Two electrons share two sites. They hop between the sites with amplitude $t$ and repel each other with energy $U=5t$ when they sit on the same one. A potential $v$ shifts the site energies by $+v/2$ and $-v/2$, so negative $v$ draws charge to site 1. The imbalance $m$ is half the difference of the two occupations; $m=0.4$ means 1.4 electrons on site 1 and 0.6 on site 2.

The figure combines two exact calculations for this model. The black curve is the ground energy $E(v)$, found with no condition on the occupations. The straight lines concern internal energy $K$, hopping plus repulsion, with the potential left out. A state with imbalance $m$ and internal energy $K$ has total energy $K+mv$ in any potential. $\Phi(d)$ is the lowest internal energy at $m=0.4$ when the electrons share a site with probability $d$.

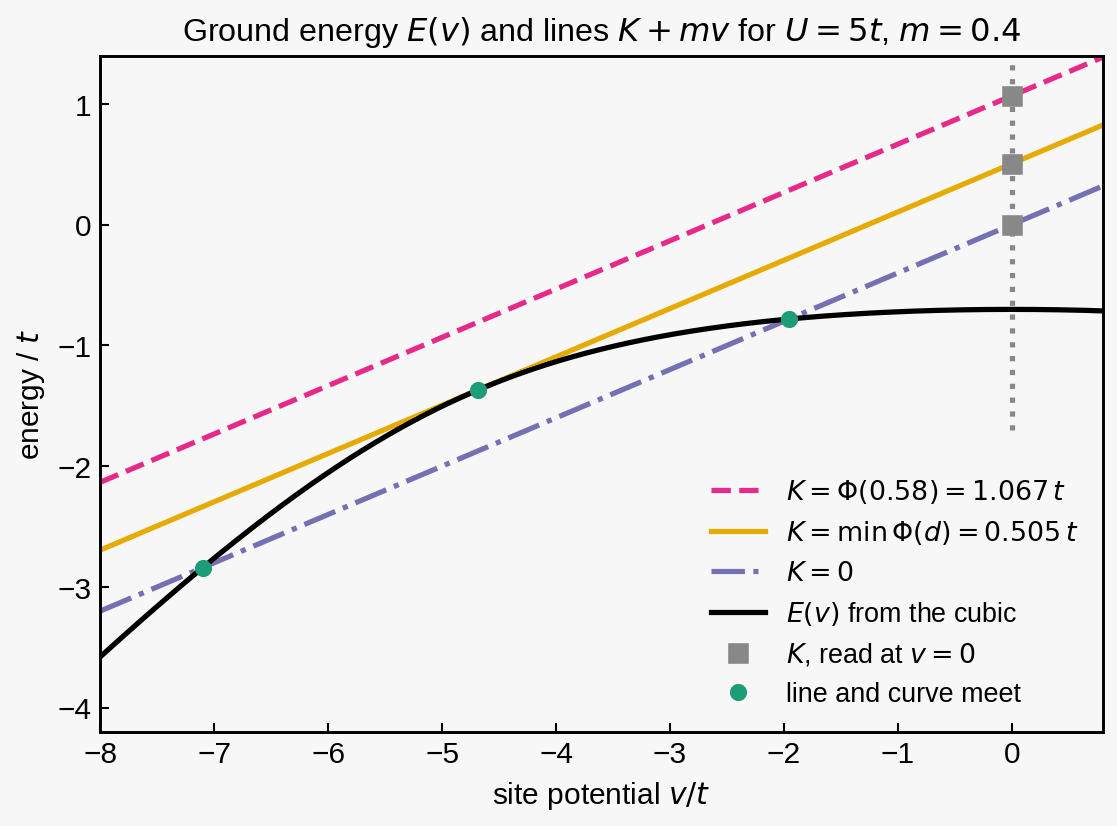

**Exercise**

Start from the ground state at $v=0$, where the occupations are equal, and make $v$ more negative until the ground state has $m=0.4$.

1. At which potential does this happen?
2. The potential term $mv$ has then lowered the energy. What share of this gain has been spent on raising the internal energy?
3. What would the share be if $m$ grew in proportion to $|v|$? What does the difference say about how the charge moves?

**Solution**

**1.** No state can have a total energy below the black curve, and a ground state must lie on it. The line of the state we want therefore touches the curve without crossing it. The yellow line does so at its teal point, at $v\approx-4.7t$. The slopes agree there too, as they must: the slope of $E(v)$ is the imbalance of the ground state.

The contact joins the two calculations. Follow the yellow line from the teal point to the dotted vertical, and a tangent to the ground-energy curve delivers the internal energy that the other calculation found without any potential.

**2.** At $v=0$ the potential term vanishes, so both internal energies can be read on the dotted vertical. The black curve gives about $-0.7t$ for equal occupations, and the yellow line gives about $0.5t$ for $m=0.4$. The internal cost is

$$0.5t-(-0.7t)=1.2t.$$

The gain from the potential is $0.4\times4.7t=1.88t$, so the share spent is

$$\frac{1.2}{1.88}\approx0.64.$$

As a check, the total energy should fall by $1.88t-1.2t\approx0.7t$. Compare the height of the black curve at $v=0$ with that of the yellow line's teal point.

**3.** For a proportional response, $m=-\chi v$ with a constant $\chi$, the ground energy is a parabola, $E(v)=E(0)-\tfrac12\chi v^2$. The potential term is $mv=-\chi v^2$, so the internal energy rises by $\tfrac12\chi v^2$. The share is exactly one half, however soft or stiff the system is.

This can be tested with a ruler. Carry the height of the black curve's maximum horizontally to the left until it meets the yellow line. The distance of this crossing from the dotted vertical, divided by the distance of the teal contact, is the share itself, because both energies are these distances times the same slope, 0.4. For a parabola the crossing would lie halfway. Here it lies well beyond halfway, towards the contact.

The charge thus moves late. Halfway to the contact, near $v=-2.35t$, a proportional response would have reached $m=0.2$, but the slope of the black curve there is only a little above 0.1. Most of the transfer takes place at stronger potentials. There the charge responds more readily, and the black curve bends more sharply. But a small transfer $\mathrm dm$ raises the internal energy by $|v|\,\mathrm dm$, so charge that moves late costs more.

Repulsion is the cause. Placing both electrons on site 1 costs $U+v$ before hopping is counted, while one electron on each site costs nothing. The two arrangements become equal in energy only at $v=-5t$, close to the contact. Without repulsion, the internal energy of this model is $-2t\sqrt{1-m^2}$, and the share at $m=0.4$ would be about 0.48, slightly *below* one half. A share above one half here records the delay that repulsion imposes on the charge.